\section{Contrast limit of cumulative helicity-dependent optical switching}

A train of identical circularly polarised pulses writes a granular FePt medium, modelled here as a set of two-state grains. The helicity selects one magnetisation direction as the wanted state. Each pulse acts on each grain as follows:
\begin{itemize}
\item a grain in the unwanted state ends the pulse in the wanted state with probability $p$;
\item a grain in the wanted state ends the pulse in the unwanted state with probability $q$.
\end{itemize}
Both probabilities are the same for every grain and every pulse, and they do not depend on the grain's history or its neighbours. Between pulses no grain changes its state. Unless stated otherwise, $0<q<p$ and $p+q<1$.

Let $f_N$ be the expected fraction of grains in the wanted state after $N$ pulses. All grains carry the same moment, so the error $e_N$ and the contrast $C_N$ (the magnetisation divided by its saturation value, positive in the wanted direction) are
\begin{equation}
e_N = 1-f_N, \qquad C_N = f_N-e_N = 2f_N-1 .
\label{eq:defs}
\end{equation}

The medium starts demagnetised, $f_0=1/2$, and receives 100 pulses. The assumed probabilities are $p=$ 0.06 and $q=$ 0.02. The numbers below are therefore results of the model.

\subsection{Wrong attempt: do not use this result}

\textbf{This derivation contains an error, and its conclusion is false.}

Enough pulses always produce complete magnetisation, because every unwanted grain gets a new chance with each pulse. It is therefore sufficient to count the grains that have not yet switched. An unwanted grain stays unwanted with probability $1-p$, so
\begin{equation}
e_{N+1} = (1-p)\,e_N \qquad \text{(wrong)} .
\label{eq:wrongstep}
\end{equation}
Repeated use from the demagnetised start gives
\begin{equation}
e_N = \tfrac12 (1-p)^N, \qquad C_N = 1-(1-p)^N \qquad \text{(wrong)} .
\label{eq:wrongresult}
\end{equation}
After 100 pulses the error is 0.00103 and the contrast is 0.998. Any smaller error can be reached by adding pulses.

\subsection{The symptom}

Equation \eqref{eq:wrongresult} does not contain $q$. Test it with $q=p$, where a pulse treats the two states alike. Exchanging the names of the states then changes neither the pulse nor the demagnetised start, so the two fractions must stay equal and the contrast must stay zero. Equation \eqref{eq:wrongresult} nevertheless predicts a contrast of 0.998 after 100 pulses with $p=q=$ 0.06. It creates a preferred direction where the pulse has none.

\subsection{The faulty line}

The fault is in equation \eqref{eq:wrongstep}. It counts the unwanted grains that remain unwanted, but omits the wanted grains that the same pulse flips back. Their fraction is $q f_N$, so the correct balance is
\begin{equation}
e_{N+1} = (1-p)\,e_N + q\,(1-e_N) .
\label{eq:balance}
\end{equation}
At $e_N=0$ this gives $e_{N+1}=q$. A completely magnetised medium therefore does not survive the next pulse unchanged when $q>0$. The assumption of complete magnetisation amounts to setting $q=0$.

The omission matters from the first pulse. Starting from $f_0=1/2$, the wrong line gives $f_1=(1+p)/2$, while the balance gives $f_1=(1+p-q)/2$.

\subsection{Mended derivation}

Written for the wanted fraction, equation \eqref{eq:balance} reads
\begin{equation}
f_{N+1} = (1-q)f_N + p(1-f_N) = p + (1-p-q)f_N .
\label{eq:recursion}
\end{equation}
A stationary fraction $f_\infty$ reproduces itself, $f_\infty=p+(1-p-q)f_\infty$, which gives
\begin{equation}
f_\infty = \frac{p}{p+q}, \qquad e_\infty = \frac{q}{p+q}, \qquad C_\infty = \frac{p-q}{p+q} .
\label{eq:limit}
\end{equation}
Subtracting the stationary equation from equation \eqref{eq:recursion} leaves
\begin{equation}
f_{N+1}-f_\infty = (1-p-q)\,(f_N-f_\infty) .
\end{equation}
Each pulse multiplies the distance from the stationary fraction by the same factor. After $N$ pulses,
\begin{equation}
f_N = \frac{p}{p+q} + \left(f_0-\frac{p}{p+q}\right)(1-p-q)^N .
\label{eq:solution}
\end{equation}
For the demagnetised start, the error and the contrast are
\begin{equation}
e_N = \frac{q}{p+q} + \frac{p-q}{2(p+q)}(1-p-q)^N, \qquad
C_N = \frac{p-q}{p+q}\left[1-(1-p-q)^N\right] .
\label{eq:demag}
\end{equation}
With $q<p$ and $p+q<1$, the second term of $e_N$ is positive and shrinks with every pulse. The error falls towards $q/(p+q)$ and stays above it for every finite $N$.

The symptom is gone: $q=p$ gives $C_N=0$ for every $N$. Setting $q=0$ in equation \eqref{eq:demag} recovers equation \eqref{eq:wrongresult}, which identifies the special case that the wrong attempt solved.

Restoring the omitted back-flips $q f_N$ in equation \eqref{eq:balance} changes the contrast as plotted here against the number of pulses, for the demagnetised start with $p=$ 0.06 and $q=$ 0.02. The wrong attempt climbs towards complete magnetisation, while the mended contrast levels off at $C_\infty=$ 0.500.

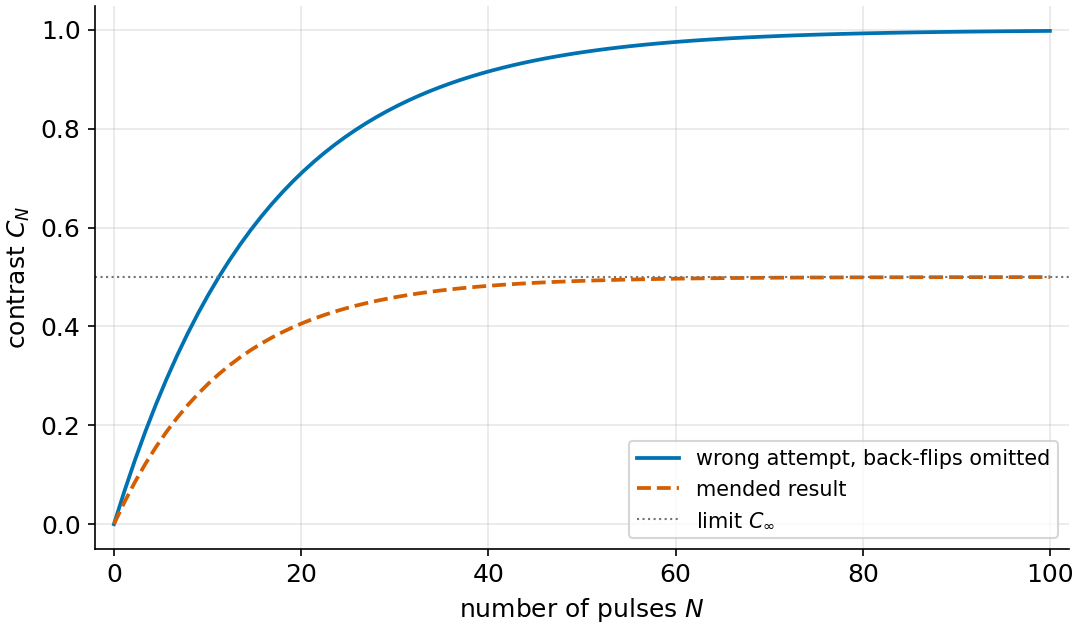

\subsection{What the limit means}

The stationary state is a balance of flips. In each pulse a fraction $p\,e_\infty$ of all grains switches to the wanted state and a fraction $q f_\infty$ switches back. Both equal $pq/(p+q)$, here 0.0150. Individual grains keep switching while the expected contrast stands still.

The starting state affects how the limit is approached, but not its value:
\begin{itemize}
\item If $f_0<f_\infty$, the error falls towards $e_\infty$.
\item If $f_0>f_\infty$, the error rises towards $e_\infty$. A medium that starts fully magnetised in the wanted direction has an error of 0.250 after 100 pulses.
\end{itemize}

The condition $p+q<1$ is needed for the bound at finite $N$. If $1<p+q<2$, the factor $1-p-q$ is negative and has magnitude below one. The limit is still $q/(p+q)$, but the error alternates around it. From the demagnetised start with $p>q$, the first pulse then takes the error below $q/(p+q)$, and the second takes it above.

\subsection{Size of the error after the pulse train}

Equations \eqref{eq:wrongresult} and \eqref{eq:demag} give, after 100 pulses:

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong attempt & Mended result \\
\hline
Wanted fraction $f_N$ & 0.999 & 0.750 \\
Error $e_N$ & 0.00103 & 0.250 \\
Contrast $C_N$ & 0.998 & 0.500
\end{tabular}
\end{center}

The wrong attempt overstates the contrast by 0.498 and understates the error by a factor of 243.

More pulses do not close this gap. By equation \eqref{eq:demag}, the error exceeds its limit by a relative amount $\delta$ or less once
\begin{equation}
N \ge \frac{\ln\!\left[(p-q)/(2q\delta)\right]}{-\ln(1-p-q)} ,
\label{eq:pulses}
\end{equation}
provided that the logarithm in the numerator is positive. For $\delta$ equal to 1 percent, this takes 56 pulses. The remaining 44 pulses of the train together lower the error by less than 1 percent of its limiting value.

A lower limit requires a smaller ratio $q/p$. Solving $e_\infty=\varepsilon$ for this ratio gives
\begin{equation}
\frac{q}{p} = \frac{\varepsilon}{1-\varepsilon} .
\label{eq:design}
\end{equation}
To bring the limiting error down to the 0.00103 promised by the wrong attempt, $q$ would have to be smaller by a factor of 324 at unchanged $p$. The pulse count sets how closely the limit is approached; the ratio of the two switching probabilities sets the limit itself.